# Largest weight or nearest energy?

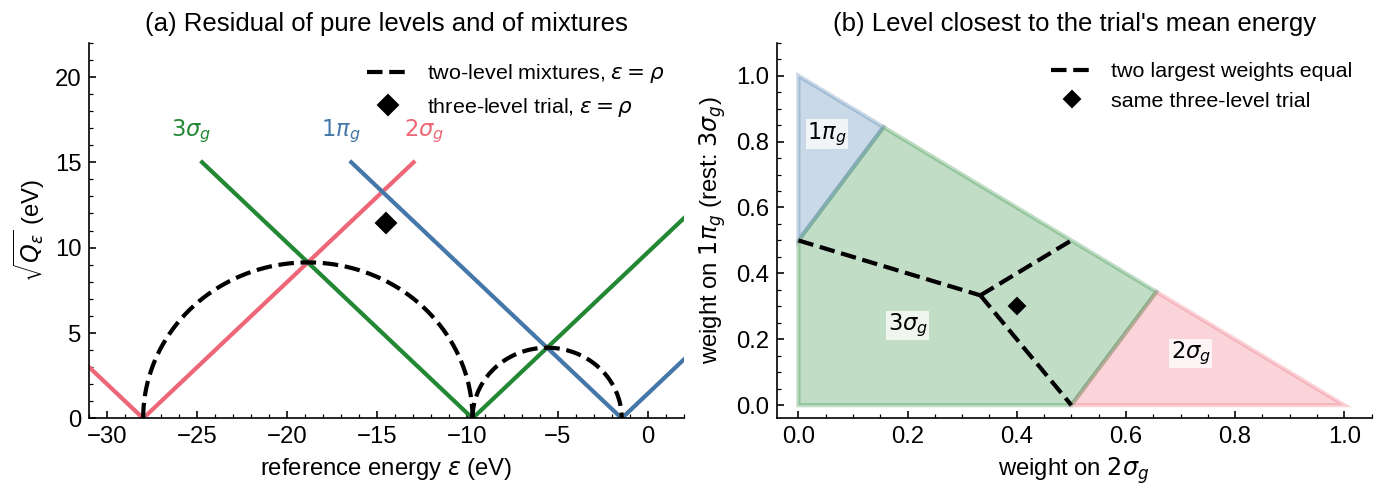

N₂, PBE orbital levels, Kohn–Sham matrix frozen. Two ways to guess where a residual-minimizing solver sends a mixture of three levels: the largest weight, or the level nearest its mean energy $\rho$.

The diamond in (b) separates them. Its largest weight is on $2\sigma_g$, but the colour beneath it isn't pink. Averaging the levels with its weights:

$$\rho\approx0.4(-28.0)+0.3(-9.7)+0.3(-1.4)\approx-14.5\ \text{eV}$$

The outer levels pull the mean towards the middle. In (a), $\sqrt{Q_\varepsilon}$ is the residual norm at fixed reference $\varepsilon$. Only one solid line passes below the diamond, at less than half its height. If the search spans all three levels, that one wins: nearest energy is the right rule.

Now the sloping edge of (b). There is no $3\sigma_g$ in these trials, yet a long stretch is green. Applying $H$ can't create a missing eigenstate, so only pink and blue compete. Equal weights give

$$\rho\approx(-28.0-1.4)/2=-14.7\ \text{eV},$$

just where their lines cross in (a). Here largest weight is right, and the switch comes where the dashed line meets the edge.

Just inside that edge, a full search can still pick out $3\sigma_g$; a short one may not.